# Thermal dephasing width of the Ge–H stretching line

**The result under comment.** A hydride stretch is coupled to one low-frequency mode. That mode has thermal occupation $n$ and energy relaxation rate $\eta$, and each of its quanta shifts the stretch by $\delta$. For $(2n+1)|\delta|\ll\eta$ the coupling adds to the stretching line the full width at half maximum

$$\Delta\omega=\frac{2\,\delta^2\,n(n+1)}{\eta}.$$

Here $\delta$, $\eta$ and $\Delta\omega$ are all angular frequencies or rates. The comments below supply the steps between the premises and this formula.

## Comment 1. What "shift per quantum" means

Let $a$ and $b$ be the lowering operators of the stretch and of the low-frequency mode. The Hamiltonian is

$$H/\hbar=\omega_0\,a^\dagger a+\Omega\,b^\dagger b+\delta\,a^\dagger a\,b^\dagger b .$$

With $N$ quanta in the low mode, the stretch transition $0\to1$ has the frequency $\omega_0+\delta N$. The sign of $\delta$ is free. The coupling commutes with $a^\dagger a$, so it moves no population between stretch levels. The width derived here is therefore pure dephasing.

## Comment 2. What "relaxation rate" means

The low mode exchanges quanta with a memoryless bath at temperature $T$:

$$\dot\rho=-\frac{i}{\hbar}[H,\rho]+\eta(n+1)\,\mathcal D[b]\rho+\eta n\,\mathcal D[b^\dagger]\rho,$$

$$\mathcal D[L]\rho=L\rho L^\dagger-\tfrac12\left(L^\dagger L\rho+\rho L^\dagger L\right),\qquad n=\frac{1}{e^{\hbar\Omega/k_BT}-1}.$$

The same bath terms act whether the stretch is in level 0 or level 1. The mean number of quanta then obeys

$$\frac{d\langle N\rangle}{dt}=\eta n\langle N+1\rangle-\eta(n+1)\langle N\rangle=-\eta\left(\langle N\rangle-n\right).$$

So $\eta$ is the rate at which energy relaxes, and $1/\eta$ is the energy lifetime. With the stretch in level 0, the amplitude $\langle b\rangle$ decays at $\eta/2$. Inserting the amplitude rate in place of $\eta$ would double the calculated width.

The remaining premises are these: the stretch starts in level 0, the low mode starts in equilibrium, the light is weak, the transition dipole does not depend on $N$, and no other broadening acts.

## Comment 3. From the density matrix to a chain of coherences

The light creates the coherences $\langle1,N|\rho|0,N\rangle$. Write them as $e^{-i\omega_0t}c_N(t)$. The matrix elements of the bath terms follow from $b|N\rangle=\sqrt N|N-1\rangle$, and they give

$$\dot c_N=\eta(n+1)\left[(N+1)c_{N+1}-Nc_N\right]+\eta n\left[Nc_{N-1}-(N+1)c_N\right]-i\delta Nc_N .$$

Since the dipole does not depend on $N$, the starting values are proportional to the thermal populations. With unit sum they are

$$c_N(0)=p_N=\frac{n^N}{(n+1)^{N+1}} .$$

The signal is $C(t)=\sum_Nc_N(t)$, with $C(0)=1$. The line shape is

$$I(\omega)=\frac1\pi\,\mathrm{Re}\int_0^\infty e^{i(\omega-\omega_0)t}\,C(t)\,dt .$$

The gain terms containing $c_{N+1}$ and $c_{N-1}$ matter. Summed over $N$, they cancel the loss terms, so at $\delta=0$ the signal does not decay. A jump of the low mode does not itself destroy the coherence of the stretch. It changes the rate at which the phase advances.

## Comment 4. Why a noise picture is allowed

Without its last term, the chain is the rate equation of a random process $N(t)$ that steps up at rate $\eta n(N+1)$ and down at rate $\eta(n+1)N$. The last term attaches a phase factor to each path. Hence

$$C(t)=\left\langle\exp\left(-i\delta\int_0^tN(s)\,ds\right)\right\rangle .$$

Each $c_N(t)$ is the same average restricted to paths that end at $N$. Phase factors have modulus 1 and the process is stationary, so $|c_N(t)|\le p_N$. This bound is used in Comment 6.

## Comment 5. Where $n(n+1)$, $1/\eta$ and the 2 come from

For the thermal distribution $\langle N\rangle=n$ and $\langle N(N-1)\rangle=2n^2$. The variance is therefore

$$2n^2+n-n^2=n(n+1).$$

By Comment 2, a deviation from the mean decays on average as $e^{-\eta t}$. With $\Delta N=N-n$,

$$\langle\Delta N(t)\,\Delta N(0)\rangle=n(n+1)e^{-\eta t}.$$

Expand $\ln C$ to second order in $\delta$:

$$\ln C(t)\simeq-in\delta t-\delta^2n(n+1)\int_0^t\!ds\int_0^s\!ds'\,e^{-\eta(s-s')} .$$

The factor $\tfrac12$ of the second cumulant has been cancelled by restricting the double integral to $s'<s$. The integral equals

$$\frac t\eta-\frac{1-e^{-\eta t}}{\eta^2}.$$

For $\eta t\gg1$ it grows with slope $1/\eta$, so $|C|$ decays at the rate

$$\Gamma=\frac{\delta^2n(n+1)}{\eta}.$$

A signal $e^{-\Gamma t}$ gives a line proportional to

$$\int_0^\infty e^{-\Gamma t}\cos(\nu t)\,dt=\frac{\Gamma}{\Gamma^2+\nu^2},$$

where $\nu$ is the distance from the line centre. It falls to half its height at $\nu=\pm\Gamma$. The full width is $2\Gamma$, which is the source of the 2.

This argument leaves a gap: a second-order expansion in $\delta$ is being used at times of order $1/\Gamma$, which grow as $\delta$ shrinks. The next two comments close it by summing all orders.

## Comment 6. Solving the chain to all orders

Try $c_N(t)=A(t)\,r(t)^N$, which fits the starting values with $A(0)=1/(n+1)$ and $r(0)=n/(n+1)$. Divide the chain by $c_N$ and compare the terms without $N$ and those proportional to $N$:

$$\frac{\dot A}{A}=\eta(n+1)r-\eta n,$$

$$\dot r=\eta(n+1)r^2-\beta r+\eta n,\qquad \beta=\eta(2n+1)+i\delta .$$

The bound $|c_N|\le p_N$ holds for every $N$, so $|r|\le n/(n+1)<1$. The solution stays finite, and the geometric sum $C=A/(1-r)$ converges.

To make the equation linear, define $u$ by $u(0)=1$ and $\dot u=-\eta(n+1)r\,u$. One further derivative gives

$$\ddot u+\beta\dot u+\eta^2n(n+1)u=0 .$$

The equation for $A$ integrates to $A=e^{-\eta nt}/[(n+1)u]$. Therefore

$$C(t)=\frac{e^{-\eta nt}}{w(t)},\qquad w=(n+1)u+\frac{\dot u}{\eta}.$$

The function $w$ obeys the same linear equation as $u$. Its starting values follow from $\dot u(0)=-\eta n$ and $\ddot u(0)=\eta n(\eta n+i\delta)$:

$$w(0)=1,\qquad \dot w(0)=n(i\delta-\eta).$$

The characteristic roots are $(-\beta\pm S)/2$, where

$$S^2=\beta^2-4\eta^2n(n+1)=\eta^2-\delta^2+2i\eta\delta(2n+1),\qquad \mathrm{Re}\,S>0 .$$

Fitting the starting values gives

$$C(t)=\frac{e^{(\eta+i\delta)t/2}}{\cosh(St/2)+\kappa\sinh(St/2)},\qquad \kappa=\frac{\eta+i\delta(2n+1)}{S}.$$

No weak-coupling assumption has been made up to this point.

At $n=0$ one finds $S=\eta+i\delta$ and $\kappa=1$, hence $C(t)=1$. An empty low mode adds no width, whatever the value of $\delta$.

## Comment 7. Why the line becomes one Lorentzian

Take $n>0$ and $\delta\ne0$. Write the hyperbolic functions as exponentials and expand the denominator as a geometric series:

$$C(t)=\frac{2}{1+\kappa}\sum_{k=0}^\infty q^k e^{(\lambda-kS)t},\qquad q=\frac{\kappa-1}{\kappa+1},\qquad \lambda=\frac{\eta+i\delta-S}{2}.$$

The series converges because $|q|<1$. To see this, note that the arguments of $S$ and of $\eta+i\delta(2n+1)$ both have the sign of $\delta$ and both have magnitude below $\pi/2$. They differ by less than $\pi/2$, so $\mathrm{Re}\,\kappa>0$.

Now let $\delta/\eta\to0$ at fixed $n$. Expanding the square root gives

$$\lambda=-in\delta-\frac{n(n+1)\delta^2}{\eta}+\frac{i\,n(n+1)(2n+1)\delta^3}{\eta^2}+\frac{n(n+1)[5n(n+1)+1]\delta^4}{\eta^3}+\dots$$

The first term moves the line centre by $n\delta$. The second is $-\Gamma$. The definitions of $\kappa$ and $S$ also give

$$1-\kappa^2=\frac{4n(n+1)\delta^2}{S^2},$$

so $\kappa\to1$ and $q\to0$.

Look at the line on the scale of its own width, $\omega=\omega_0+n\delta+y\Gamma$. In $\pi\Gamma I$, the term $k=0$ tends to

$$\mathrm{Re}\,\frac{1}{1-iy}=\frac{1}{1+y^2}.$$

Since $\mathrm{Re}\,\lambda<0$ in this limit, the terms with $k\ge1$ together contribute to $\pi\Gamma I$ at most

$$\left|\frac{2}{1+\kappa}\right|\frac{|q|}{1-|q|}\,\frac{\Gamma}{\mathrm{Re}\,S},$$

which tends to zero. The half-height points therefore tend to $y=\pm1$, and

$$\boxed{\Delta\omega=2\Gamma=\frac{2\delta^2n(n+1)}{\eta}}$$

is the leading term of the full width.

## Comment 8. What "weak coupling" has to mean

In the real part of $\lambda$, the fourth-order term divided by the second-order term has the magnitude

$$[5n(n+1)+1]\frac{\delta^2}{\eta^2}=\frac{5(2n+1)^2-1}{4}\,\frac{\delta^2}{\eta^2}.$$

It is small when $(2n+1)|\delta|\ll\eta$. For $n\gg1$ this demands more than $|\delta|\ll\eta$. The fourth-order term has the opposite sign to $-\Gamma$, so the first correction narrows the line.

## Comment 9. Temperature and units

Inserting the Planck occupation gives

$$n(n+1)=\frac{1}{4\sinh^2(\hbar\Omega/2k_BT)} .$$

At fixed $\delta$ and $\eta$, the width thus grows as $T^2$ for $k_BT\gg\hbar\Omega$ and falls as $e^{-\hbar\Omega/k_BT}$ for $k_BT\ll\hbar\Omega$.

For a spectrum in wavenumbers, every angular frequency is divided by $2\pi c$. With $\tilde\delta=\delta/(2\pi c)$,

$$\Delta\tilde\nu=\frac{\Delta\omega}{2\pi c}=\frac{2\tilde\delta^2n(n+1)}{\eta/(2\pi c)} .$$

The relaxation rate must be converted too. A lifetime $\tau$ enters as $\eta/(2\pi c)=1/(2\pi c\tau)$.

## Comment 10. Numbers for a model of Ge–H on Ge(111)

Consider a model Ge–H stretch on Ge(111) at 300 K, coupled to one low-frequency mode. Three parameters are assumed: a mode wavenumber of 150 cm⁻¹, a shift per quantum of −0.8 cm⁻¹, and an energy lifetime of 0.5 ps. The results belong to this model.

| Quantity | Value |
|---|---|
| Occupation $n$ | 0.950 |
| $n(n+1)$ | 1.85 |
| Shift per quantum $\delta$ | −1.51 × 10¹¹ rad s⁻¹ |
| Relaxation rate $\eta$ | 2.00 × 10¹² s⁻¹ |
| $\eta/(2\pi c)$ | 10.6 cm⁻¹ |
| Coupling measure $(2n+1)\lvert\delta\rvert/\eta$ | 0.218 |
| Leading shift of the line centre | −0.760 cm⁻¹ |

The boxed formula gives $\Delta\omega=$ 4.20 × 10¹⁰ rad s⁻¹, or

$\Delta\tilde\nu=$ 0.223 cm⁻¹.

The half-height points of the summed series in Comment 7, found numerically for the same parameters, give a full width of 0.211 cm⁻¹. The boxed formula exceeds that width by 5.6 %, in the direction that Comment 8 predicts.

Twice the long-time decay rate of $|C(t)|$, which is the full width when the line is a single Lorentzian, is plotted in wavenumbers against temperature, once from the boxed formula and once from the full $\lambda$ of Comment 7. The mode wavenumber of 150 cm⁻¹, the shift per quantum of −0.8 cm⁻¹ and the lifetime of 0.5 ps are held fixed. Both curves rise with temperature, and the boxed formula runs increasingly above the full result as the occupation $n$ grows.

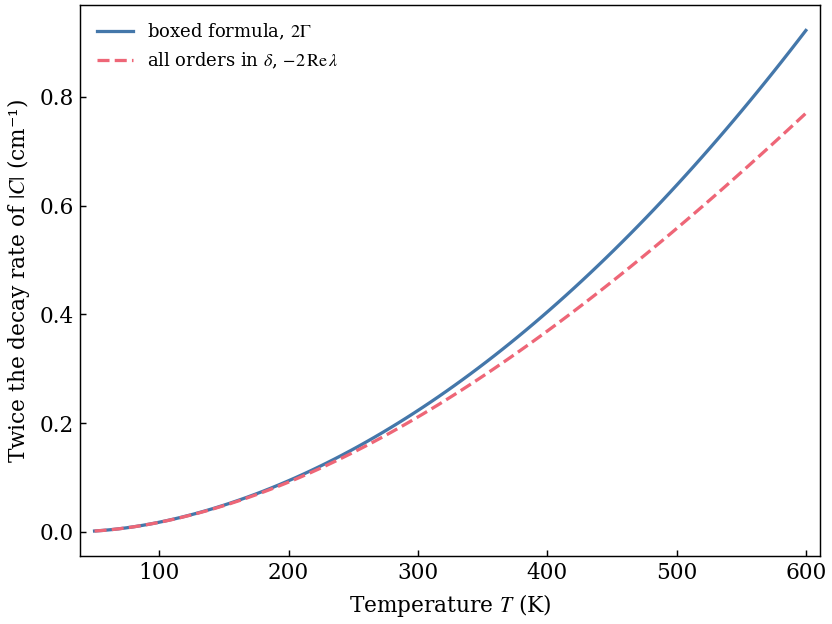

